# Appendix: Cycle ratio and composition of a Ge–Sb–Te supercycle film

## Problem

A film with the target composition Ge$_2$Sb$_2$Te$_5$ is to be grown by atomic layer deposition from two binary processes. One GeTe cycle deposits GeTe, and one Sb$_2$Te$_3$ cycle deposits Sb$_2$Te$_3$. A supercycle consists of $n_1$ GeTe cycles followed by $n_2$ Sb$_2$Te$_3$ cycles, and the film is built from complete supercycles.

The process is a model with these premises:

- **Stoichiometry.** Each cycle adds whole formula units of its own compound. No ligands remain, and no element is lost or exchanged afterwards.
- **Independence.** The amount that a cycle adds does not depend on the cycles before it. Part 5 relaxes this premise.

The data are:

| Quantity | Symbol | Value |
|---|---|---|
| Net mass gain per GeTe cycle | $m_1$ | 10 ng cm$^{-2}$ |
| Net mass gain per Sb$_2$Te$_3$ cycle | $m_2$ | 24 ng cm$^{-2}$ |
| Atomic mass of Ge | $M_{\rm Ge}$ | 72.630 amu |
| Atomic mass of Sb | $M_{\rm Sb}$ | 121.760 amu |
| Atomic mass of Te | $M_{\rm Te}$ | 127.60 amu |
| Film thickness to be reached | $d$ | 20 nm |
| Mass density of the film (assumed) | $\rho$ | 6.0 g cm$^{-3}$ |

The mass gains are specified values of the model process. All compositions are atomic fractions averaged over the film thickness.

1. Derive the atomic fractions as functions of the formula-unit ratio $r$ of GeTe to Sb$_2$Te$_3$, and find the range of the Te fraction.
2. Find the cycle ratio $n_1/n_2$ that gives the target composition.
3. Choose the supercycle of at most five cycles, with at least one of each kind, whose $r$ lies closest to the target. Find its composition.
4. Find the smallest number of complete supercycles that reaches the thickness $d$.
5. Suppose that the first GeTe cycle of each supercycle deposits only an assumed fraction $f =$ 0.8 of its regular amount, still as GeTe. Find the new composition.
6. A composition measurement has an error of at most 0.005 in each atomic fraction. Decide whether a Te reading or a Ge reading at the target value can exclude the film of part 5.

## Solution

### 1. Composition as a function of the formula-unit ratio

Let $N_1$ and $N_2$ be the numbers of GeTe and Sb$_2$Te$_3$ formula units per area in the film, and let

$$r=\frac{N_1}{N_2}.$$

Each GeTe unit brings one Ge and one Te atom. Each Sb$_2$Te$_3$ unit brings two Sb and three Te atoms. The areal numbers of atoms are therefore

$$N_{\rm Ge}=N_1,\qquad N_{\rm Sb}=2N_2,\qquad N_{\rm Te}=N_1+3N_2,$$

and their sum is $2N_1+5N_2$. Division by this sum, followed by division of numerator and denominator by $N_2$, gives

$$x_{\rm Ge}=\frac{r}{2r+5},\qquad x_{\rm Sb}=\frac{2}{2r+5},\qquad x_{\rm Te}=\frac{r+3}{2r+5}.$$

For the range, write the Ge fraction as

$$x_{\rm Ge}=\frac{1}{2+5/r}.$$

As $r$ grows from zero without bound, $x_{\rm Ge}$ rises from 0 towards $1/2$. Elimination of $r$ between the Ge and Te fractions gives a straight line:

$$x_{\rm Te}=\frac{3-x_{\rm Ge}}{5}.$$

This is the pseudobinary line in terms of atomic fractions. The identity is confirmed by substitution:

$$\frac{1}{5}\left(3-\frac{r}{2r+5}\right)=\frac{5r+15}{5(2r+5)}=\frac{r+3}{2r+5}.$$

Since $0<x_{\rm Ge}<1/2$ for every positive finite $r$,

$$\frac12<x_{\rm Te}<\frac35 .$$

The lower bound belongs to pure GeTe and the upper bound to pure Sb$_2$Te$_3$. The derivation uses stoichiometry but not independence. A Te fraction outside this range therefore shows that the stoichiometry premise is violated.

### 2. Cycle ratio for the target

Let $g_1$ and $g_2$ be the numbers of formula units that one cycle of each kind adds per area. With independent cycles, $S$ supercycles give $N_1=S\,n_1g_1$ and $N_2=S\,n_2g_2$. The number $S$ cancels:

$$r=\frac{n_1g_1}{n_2g_2}.$$

The growth per cycle enters as a number of formula units, so each mass gain is divided by the mass of its formula unit:

$$g_1=\frac{m_1}{M_1},\quad M_1=M_{\rm Ge}+M_{\rm Te};\qquad g_2=\frac{m_2}{M_2},\quad M_2=2M_{\rm Sb}+3M_{\rm Te}.$$

The formula-unit masses are

- $M_1$ = 200.23 amu = 3.325 × 10⁻²² g,
- $M_2$ = 626.32 amu = 1.040 × 10⁻²¹ g.

The growth per cycle follows as

- $g_1$ = (10 ng cm$^{-2}$)/(3.325 × 10⁻²² g) = 0.3008 nm$^{-2}$,
- $g_2$ = (24 ng cm$^{-2}$)/(1.040 × 10⁻²¹ g) = 0.2308 nm$^{-2}$.

The target Ge$_2$Sb$_2$Te$_5$ contains two GeTe units for each Sb$_2$Te$_3$ unit, so $r=2$. Solving the expression for $r$ for the cycle ratio gives

$$\frac{n_1}{n_2}=r\,\frac{g_2}{g_1}=2\,\frac{g_2}{g_1}.$$

Its value is 1.535. The areal units cancel, as they must in a ratio of cycle counts.

### 3. Supercycle of at most five cycles

At fixed $g_1$ and $g_2$, $r$ is proportional to $n_1/n_2$. The supercycle closest to the target in $r$ is thus the one closest to 1.535 in $n_1/n_2$. With $n_1+n_2\le5$ and at least one cycle of each kind, the available ratios are

$$\tfrac14,\ \tfrac13,\ \tfrac12,\ \tfrac23,\ 1,\ \tfrac32,\ 2,\ 3,\ 4 .$$

The required value lies between $3/2$ and $2$, and nearer to $3/2$. The choice is $n_1=3$ and $n_2=2$, for which

$$r=\frac{3g_1}{2g_2}.$$

This gives $r$ = 1.955. One supercycle adds these numbers of atoms per area:

- Ge: $3g_1$ = 0.9023 nm$^{-2}$,
- Sb: $4g_2$ = 0.9231 nm$^{-2}$,
- Te: $3g_1+6g_2$ = 2.287 nm$^{-2}$.

Division by their sum gives $x_{\rm Ge}$ = 0.2194, $x_{\rm Sb}$ = 0.2245 and $x_{\rm Te}$ = 0.5561. The target fractions are $2/9$, $2/9$ and $5/9$. The film is slightly poor in Ge because $3/2$ lies below the required cycle ratio.

The ratio of deposited masses, $n_1m_1/(n_2m_2)$, is 0.625 for this supercycle. It differs from $r$ by the factor $M_2/M_1$ = 3.128, so it cannot replace $r$ in the composition formulas.

### 4. Number of supercycles

One supercycle adds the areal mass

$$m_{\rm s}=n_1m_1+n_2m_2,$$

which is 3 × 10 ng cm$^{-2}$ + 2 × 24 ng cm$^{-2}$ = 78.0 ng cm$^{-2}$. For a laterally uniform film of density $\rho$, the thickness per supercycle is

$$t_{\rm s}=\frac{m_{\rm s}}{\rho}.$$

With the assumed density this is 0.1300 nm. The smallest whole number $S$ with $S\,t_{\rm s}\ge d$ is

$$S=\left\lceil\frac{d}{t_{\rm s}}\right\rceil .$$

The quotient is 153.85, so $S$ = 154 supercycles are needed, or 770 binary cycles. They give a thickness of 20.02 nm. Composition is unaffected by this choice, because $S$ cancels in $r$.

### 5. Reduced first GeTe cycle

The first GeTe cycle of each supercycle now adds $f g_1$, and the other $n_1-1$ cycles add $g_1$ each. Hence

$$r'=\frac{(n_1-1+f)\,g_1}{n_2g_2}=\frac{n_1-1+f}{n_1}\,r .$$

With $n_1=3$ and $f$ = 0.8, the new ratio is $r'$ = 1.825. The deposit is still stoichiometric, so the formulas of part 1 apply with $r'$ in place of $r$:

| Film | Formula-unit ratio | $x_{\rm Ge}$ | $x_{\rm Sb}$ | $x_{\rm Te}$ |
|---|---|---|---|---|
| Target Ge$_2$Sb$_2$Te$_5$ | 2 | 0.2222 | 0.2222 | 0.5556 |
| 3:2 supercycle, independent cycles | 1.955 | 0.2194 | 0.2245 | 0.5561 |
| 3:2 supercycle, reduced first cycle | 1.825 | 0.2110 | 0.2312 | 0.5578 |

The film moves along the pseudobinary line towards Sb$_2$Te$_3$. Its Te fraction rises and remains between $1/2$ and $3/5$.

### 6. Which element reveals the shift

The straight line of part 1 relates any two compositions on it by

$$\Delta x_{\rm Te}=-\frac{\Delta x_{\rm Ge}}{5}.$$

A change of the cycle ratio thus moves the Ge fraction five times as far as the Te fraction. To express a reading as a formula-unit ratio, the fractions of part 1 are inverted:

$$r=\frac{5x_{\rm Ge}}{1-2x_{\rm Ge}},\qquad r=\frac{3-5x_{\rm Te}}{2x_{\rm Te}-1}.$$

The first expression increases with $x_{\rm Ge}$, and the second decreases with $x_{\rm Te}$. The ends of each error interval therefore give the ends of the interval in $r$:

- A Te reading of $5/9$ with an error of at most 0.005 allows $r$ from 1.628 to 2.445.
- A Ge reading of $2/9$ with the same error allows $r$ from 1.920 to 2.082.

The film of part 5 has the ratio 1.825. This lies inside the Te interval and outside the Ge interval. The Te reading cannot exclude that film, whereas the Ge reading does. The film of part 3, with the ratio 1.955, lies inside both intervals, so neither reading separates it from the target.

The plot below shows how far the Ge and Te fractions depart from their target values as $r$ varies, with the error limits of ±0.005 marked. At the ratio of the film of part 5, the Ge curve lies below the lower limit, while the Te curve is still between the two limits.

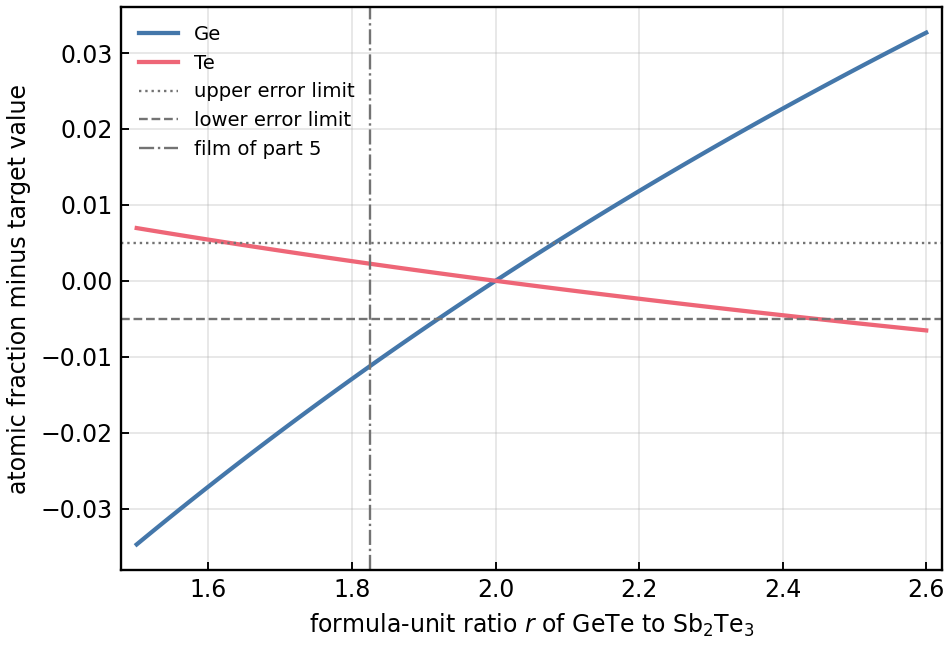

## Result

For stoichiometric GeTe and Sb$_2$Te$_3$ cycles that add fixed numbers of formula units,

$$x_{\rm Te}=\frac{r+3}{2r+5},\qquad r=\frac{n_1g_1}{n_2g_2},\qquad \frac12<x_{\rm Te}<\frac35 .$$

The target $r=2$ requires $n_1/n_2$ = 1.535 in the model process. The 3:2 supercycle gives $r$ = 1.955 and a Te fraction of 0.5561, and 154 such supercycles reach the thickness of 20 nm.